Crossover pressure of silicon tetrahalide in hydrogen

A feed of SiX4 and H2 over solid silicon can deposit silicon or remove it. HX formation accompanies deposition, and SiX2 formation accompanies etching. At the crossover the two balance, and the equilibrium partial pressure of SiX4 is

p(SiX4) = K₁ p(H2)² / (16 K₂²).

At the same temperature and the same equilibrium H2 pressure, a lower SiX4 pressure means growth and a higher one means etching. The derivation follows, together with the conversion to a feed composition at fixed total pressure.

1. Premises and conventions

• X is one halogen. The gas is ideal and consists of SiX4, SiX2, HX and H2.
• The solid is pure silicon with activity 1. It takes up neither H nor X, and enough of it is present that some remains at equilibrium.
• The feed contains SiX4 and H2, with no HX and no SiX2.
• Gas and solid reach equilibrium at a uniform temperature T.
• Growth counts as positive: s is the number of moles of Si gained by the solid, and s < 0 means etching.

Equilibrium partial pressures are abbreviated as

p₄ = p(SiX4), p₂ = p(SiX2), q = p(HX), h = p(H2).

The five species, solid Si included, are built from three elements, which leaves two independent reactions:

(R1) SiX4 + 2 H2 = Si(s) + 4 HX
(R2) SiX4 + Si(s) = 2 SiX2

2. Mass action

At equilibrium the chemical potentials, weighted with the stoichiometric numbers (products positive, reactants negative), sum to zero for each reaction. For an ideal gas μᵢ = μᵢ° + RT ln(pᵢ/p°), with p° = 1 bar. For the solid μ = μ°. Each reaction raises the number of gas molecules by one, so one factor p° remains in each constant:

K₁ = q⁴/(p₄ h²) = p° exp(−ΔG₁°/RT)   (1)
K₂ = p₂²/p₄ = p° exp(−ΔG₂°/RT)   (2)

Both constants therefore have the unit of pressure. ΔG₁° and ΔG₂° are the standard Gibbs energies per mole of reaction as written. Solving for the two product pressures gives

q = (K₁ p₄ h²)^(1/4)   (3)
p₂ = (K₂ p₄)^(1/2)   (4)

3. Element balance

Let a moles of SiX4 and b moles of H2 enter. At equilibrium the gas holds n₄, n₂, n(HX) and n(H2) moles of the four species. Conservation of the elements requires

Si: a = n₄ + n₂ + s
X: 4a = 4n₄ + 2n₂ + n(HX)
H: 2b = 2n(H2) + n(HX)

Dividing the X balance by 4 and subtracting n₄ + n₂ gives the silicon gained by the solid:

s = n(HX)/4 − n₂/2.

With V the volume of the equilibrated gas, nᵢ = pᵢV/(RT), so

s RT/V = (q − 2p₂)/4.   (5)

Four HX molecules accompany each Si atom deposited by R1. Two SiX2 molecules accompany each Si atom removed by R2. Equation (5) is the difference of these two counts.

4. Crossover condition

Setting s = 0 in (5) gives

q = 2p₂.   (6)

The gas then has the X:Si ratio of 4 with which it entered. Raise (6) to the fourth power and insert (3) and (4):

K₁ p₄ h² = 16 p₂⁴ = 16 K₂² p₄².

Since p₄ > 0, one factor p₄ cancels. The crossover pressure is

p₄* = K₁ h²/(16 K₂²).   (7)

The unit is correct: pressure × pressure² / pressure² = pressure.

Both p₄* and h in (7) are equilibrium partial pressures. They differ from the pressures that the unreacted feed would have, because part of the SiX4 has become SiX2 and part of the H2 has become HX. Section 7 makes the conversion.

5. Which side grows

Hold T and h fixed. Dividing (3) by twice (4) and using (7),

q/(2p₂) = [K₁ h²/(16 K₂² p₄)]^(1/4) = (p₄*/p₄)^(1/4).   (8)

Inserted into (5), this gives

s RT/V = (p₂/2) [(p₄*/p₄)^(1/4) − 1].   (9)

The prefactor is positive, so the bracket sets the sign:

• p₄ < p₄*: s > 0, silicon grows.
• p₄ = p₄*: s = 0, no net change.
• p₄ > p₄*: s < 0, silicon is etched.

The reason lies in the exponents. At fixed h, q rises as p₄^(1/4) while p₂ rises as p₄^(1/2), so SiX2 overtakes.

Equation (9) also locates the largest growth per volume of equilibrated gas. Put v = p₄/p₄* and let p₂* be the SiX2 pressure at crossover. Then p₂ = p₂* v^(1/2), and

s RT/V = (p₂*/2) [v^(1/4) − v^(1/2)].

The derivative of the bracket, v^(−3/4)/4 − v^(−1/2)/2, is positive for small v and changes sign once, where v^(1/4) = 1/2. The maximum therefore lies at p₄ = p₄*/16, where s RT/V = p₂*/8. Raising the halide pressure beyond this point lowers the growth per gas volume before etching sets in.

Equation (9), divided by p₂*, is plotted against p₄/p₄* at fixed T and h. The curve rises to its maximum at p₄ = p₄*/16, then falls and passes through zero at p₄ = p₄*, where growth gives way to etching.

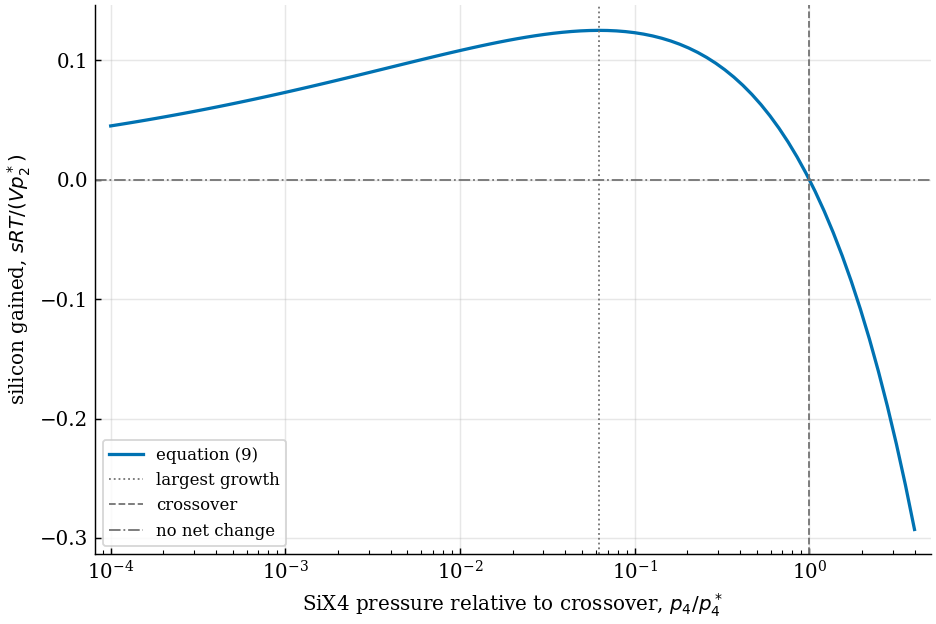

6. Effect of temperature at fixed h

The van 't Hoff law, d ln(K/p°)/dT = ΔH°/(RT²), applies to both constants. Taking the logarithm of (7) and differentiating at fixed h gives

d ln p₄*/dT = (ΔH₁° − 2ΔH₂°)/(RT²).   (10)

The crossover pressure falls on heating if 2ΔH₂° > ΔH₁°, and rises if the inequality is reversed.

7. Crossover at fixed total pressure

A reactor setting may fix the total pressure P instead of h. At crossover, (4) and (7) give

p₂* = (K₂ p₄*)^(1/2) = (h/4)(K₁/K₂)^(1/2), q* = 2p₂*.   (11)

The total pressure is then

P = h + p₄* + p₂* + q* = h + 3p₂* + p₄*.

With the abbreviations

A = 1 + (3/4)(K₁/K₂)^(1/2), B = K₁/(16 K₂²),

this becomes B h² + A h − P = 0. The product of its roots, −P/B, is negative, so there is one positive root:

h = 2P / [A + (A² + 4BP)^(1/2)].   (12)

To find the feed that produces this state, use the balances of section 3 with s = 0. The Si balance makes a proportional to p₄* + p₂*. The H balance makes b proportional to h + q*/2 = h + p₂*. The SiX4 mole fraction of the feed at crossover is therefore

x* = a/(a + b) = (p₄* + p₂*)/(p₄* + h + 2p₂*).   (13)

8. A richer feed etches at fixed total pressure

Section 5 held h fixed. The same direction has to be shown when P is fixed and the feed fraction x = a/(a + b) is varied.

Step 1. With solid present, (3) and (4) give

P = p₄ + (K₂ p₄)^(1/2) + (K₁ p₄)^(1/4) h^(1/2) + h.

The right side increases with p₄ and with h. At constant P, h must therefore fall when p₄ rises.

Step 2. The solid takes up neither X nor H, so the X:H atom ratio ρ of the gas equals that of the feed:

ρ = 2x/(1 − x) = (4p₄ + 2p₂ + q)/(2h + q) = (4p₄/q + 2p₂/q + 1)/(2h/q + 1).

By (3) and (4), p₄/q varies as p₄^(3/4) h^(−1/2), p₂/q as p₄^(1/4) h^(−1/2), and h/q as h^(1/2) p₄^(−1/4). When p₄ rises and h falls, the first two increase and the third decreases. Thus ρ rises with p₄. Since ρ also rises with x, a larger x means a larger equilibrium p₄.

Step 3. The first form of (8) shows that q/(2p₂) varies as h^(1/2) p₄^(−1/4). By step 1 it falls as p₄ rises, and by step 2 it falls as x rises. It equals 1 at x = x*.

Hence, at fixed T and P, feeds with x < x* grow silicon and feeds with x > x* etch it.

9. A check that leaves out the solid

At crossover the solid neither gains nor loses atoms. The same gas must therefore result if the feed equilibrates by itself, without solid. Adding R1 and R2 cancels Si(s), and halving the sum gives

(R3) SiX4 + H2 = SiX2 + 2 HX, K₃ = p₂ q²/(p₄ h) = (K₁K₂)^(1/2).

Start from one mole of feed with fraction x and let R3 advance by ξ moles. The amounts become x − ξ of SiX4, 1 − x − ξ of H2, ξ of SiX2 and 2ξ of HX, in total 1 + ξ. Mass action then reads

4ξ³P / [(x − ξ)(1 − x − ξ)(1 + ξ)] = K₃.   (14)

The product (1 − x − ξ)(1 + ξ) has the derivative −x − 2ξ < 0, and x − ξ falls too. The left side therefore rises with ξ, and (14) has one physical root. From it follows the quotient

Q₂ = p₂²/p₄ = ξ²P/[(x − ξ)(1 + ξ)].   (15)

If Q₂ > K₂, R2 runs backwards on contact with silicon and deposits it. If Q₂ < K₂, R2 runs forwards and etches. At x = x* the two must agree.

10. Numerical illustration: tetrachloride model at 1400 K and 0.1 bar

Take X = Cl, T = 1400 K and a total pressure P = 0.1 bar in the equilibrated gas. The standard reaction Gibbs energies at this temperature are assumed model parameters: ΔG₁° = 55 kJ/mol and ΔG₂° = 35 kJ/mol. All results below belong to this model.

Equations (1) and (2) give

K₁ = 0.00887 bar
K₂ = 0.0494 bar

Equation (12) gives the hydrogen pressure, (7) the crossover pressure, and (11) the other two:

p(H2) = 0.0749 bar
p(SiCl4) = 0.00127 bar
p(SiCl2) = 0.00793 bar
p(HCl) = 0.0159 bar

By (13) the feed at crossover contains 10.0 mol % SiCl4, the rest being H2.

Equations (14) and (15) test the result at the same total pressure, with half the crossover fraction, the crossover fraction itself and twice that fraction:

• Feed with 5.00 mol % SiCl4: Q₂ = 0.0988 bar > K₂, silicon grows.
• Feed with 10.0 mol % SiCl4: Q₂ = 0.0494 bar = K₂, no net change.
• Feed with 20.0 mol % SiCl4: Q₂ = 0.0255 bar < K₂, silicon is etched.